\section*{Limits and scaling of the Hashin--Shtrikman bounds}

Two isotropic phases with thermal conductivities $0<s_1<s_2$ and volume fractions $f_1=g$, $f_2=f=1-g$ form a macroscopically isotropic mixture in $d\ge2$ dimensions. The temperature obeys $\nabla\cdot(s\nabla T)=0$, with $T$ and the normal flux continuous at interfaces. In a sample much larger than its microstructure, the mean flux defines $s_{\rm eff}$ as its ratio to the mean of $-\nabla T$. The Hashin--Shtrikman theorem, a consequence of the polarisation variational principle, states that $s_-\le s_{\rm eff}\le s_+$, where
\begin{equation}
s_-=s_1+\frac{f}{\frac{1}{s_2-s_1}+\frac{g}{ds_1}},\qquad
s_+=s_2+\frac{g}{\frac{1}{s_1-s_2}+\frac{f}{ds_2}}.
\end{equation}
Space-filling assemblages of coated spheres (cylinders for $d=2$) attain $s_-$ with phase 1 as coating and $s_+$ with phase 2 as coating.

\subsection*{Dimensional analysis}
\emph{Predict: does grain size matter?}

Rescaling all lengths leaves the equation and interface conditions unchanged, while rescaling both conductivities rescales $s_{\rm eff}$ equally. Hence $s_{\rm eff}/s_1$ depends on shape, $f$, $d$ and the contrast $\delta=(s_2-s_1)/s_1$, but not on size. With $\delta_-=d/g$ and $\delta_+=d/(d-f)<\delta_-$, clearing fractions gives
\begin{equation}\label{eq:sat}
\frac{s_-}{s_1}=1+\frac{f\delta_-\delta}{\delta+\delta_-},\qquad
\frac{s_+}{s_2}=1-\frac{g\delta_+\delta}{\delta+\delta_+},
\end{equation}
or equivalently
\begin{equation}\label{eq:mean}
\frac{s_\pm}{s_1}=1+f\delta-\frac{fg\delta^2}{d(1+\delta/\delta_\pm)}.
\end{equation}
Each ratio in \eqref{eq:sat} completes half its total change at its crossover, $\delta=\delta_\pm$.

\subsection*{Contrast}
\emph{Predict: at which order in $\delta$ does shape first matter?}

For $\delta\ll\delta_+$, both bounds in \eqref{eq:mean} equal $1+f\delta-fg\delta^2/d+O(\delta^3)$. Shape enters at third order, as subtraction shows:
\begin{equation}
\frac{s_+-s_-}{s_1}=\frac{(d-1)fg\,\delta^3}{d^2(1+\delta/\delta_+)(1+\delta/\delta_-)}.
\end{equation}
The gap grows as $\delta^3$ well below $\delta_+$ and as $\delta$ well above $\delta_-$. For $g\ll1$ a $\delta^2$ regime lies between.

\emph{Predict: which phase sets each bound at large contrast?}

Expanding \eqref{eq:sat} for $\delta\gg\delta_-$ gives
\begin{equation}\label{eq:large}
\begin{aligned}
\frac{s_-}{s_1}&=\frac{1+(d-1)f}{g}-\frac{f\delta_-^2}{\delta}+O(\delta^{-2}),\\
\frac{s_+}{s_2}&=\frac{(d-1)f}{d-f}+\frac{g\delta_+^2}{\delta}+O(\delta^{-2}).
\end{aligned}
\end{equation}
As $\delta\to\infty$ at fixed $f$, each bound scales with the conductivity of its coating.

The contrast $\delta$ is varied in the plot of both bounds, for $d=2$ and an assumed fraction $g=0.3$. The bounds nearly coincide well below $\delta_+=1.54$ and separate as $\delta$ passes through $\delta_+$ and $\delta_-=6.67$. At larger contrast $s_+/s_1$ grows in proportion to $\delta$, while $s_-/s_1$ saturates at $(1+f)/g=5.67$.

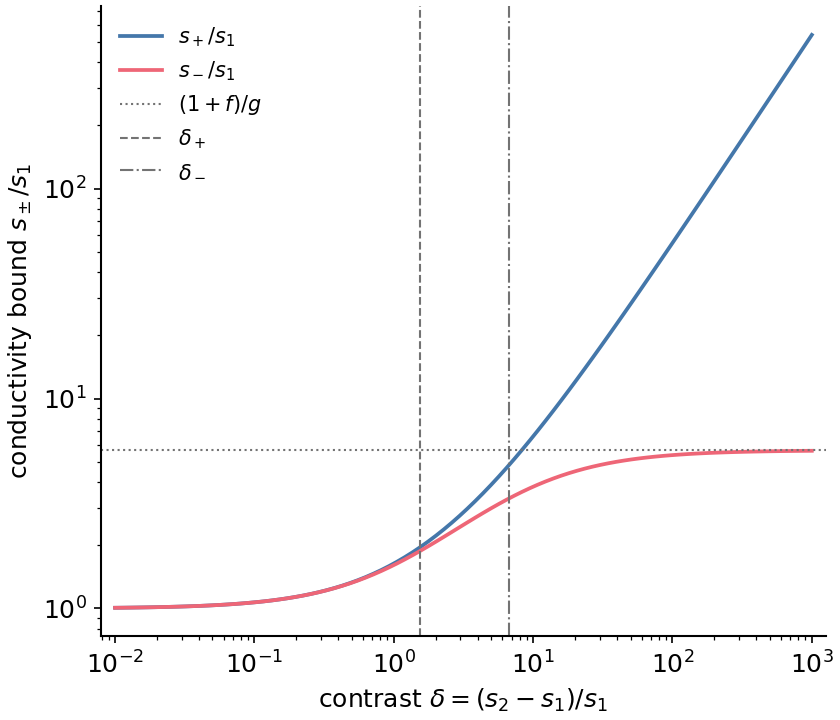

\subsection*{Volume fraction}
\emph{Predict: can a trace of one phase have a large effect?}

Define $a=\delta/(d+\delta)$ and $b=\delta/[d+(d-1)\delta]$. With the minority phase in the cores,
\begin{equation}
\begin{aligned}
\frac{s_-}{s_1}&=1+\frac{daf}{1-af}=1+daf+da^2f^2+O(f^3),\\
\frac{s_+}{s_2}&=1-\frac{dbg}{1+bg}=1-dbg+db^2g^2+O(g^3).
\end{aligned}
\end{equation}
Since $a,b<1$, dilute cores have a small effect at any contrast. With the minority phase as coating, write instead
\begin{equation}
\frac{s_+}{s_1}=1+\frac{f\delta}{1+bg},\qquad
\frac{s_-}{s_2}=1-\frac{g\delta(d+\delta)}{(1+\delta)(d+g\delta)}.
\end{equation}
Taking $\delta\to\infty$ at fixed $f\delta$ or $g\delta$, respectively, yields
\begin{equation}
\frac{s_+}{s_1}\to1+\frac{f}{f_*},\quad f_*=\frac{d}{(d-1)\delta};\qquad
\frac{s_-}{s_2}\to\frac{1}{1+g/g_*},\quad g_*=\frac{d}{\delta}.
\end{equation}
Thus a coating fraction $f_*$ doubles the conductivity, and a fraction $g_*$ halves it.

\subsection*{Dimension}
\emph{Predict: for which $d$ does the gap close?}

Setting $d=1$ in \eqref{eq:mean} makes both bounds the harmonic mean $(g/s_1+f/s_2)^{-1}$. As $d\to\infty$, both approach the arithmetic mean $gs_1+fs_2$. For $d\gg1+g\delta$, the lower bound falls short of it by $s_1fg\delta^2/d$ and the upper by $s_1fg\delta^2/[d(1+\delta)]$, to leading order.

\subsection*{A metal layer with oxide pillars}
Consider heat flow across long parallel oxide pillars in a model wiring metal, arranged isotropically in the transverse plane, so $d=2$. Assume $s_1=1$ and $s_2=200$ W/(m\,K), and $g=0.3$.

Then $\delta=199$ exceeds both $\delta_+=1.54$ and $\delta_-=6.67$, and $g$ exceeds $g_*=0.0101$. The model's bounds are
\begin{equation}
5.515\le\frac{s_{\rm eff}}{\mathrm{W/(m\,K)}}\le 108.40,
\end{equation}
while \eqref{eq:large} gives 5.510 and 108.41 W/(m\,K).

\emph{Predict: what does doubling the metal's conductivity do?}

By \eqref{eq:sat}, $s_+$ grows by a factor of 1.99 and $s_-$ by a factor of 1.01. In the coated-cylinder assemblages that attain the bounds, the better metal thus nearly doubles $s_{\rm eff}$ when it coats the oxide, and adds less than two percent when the oxide coats it.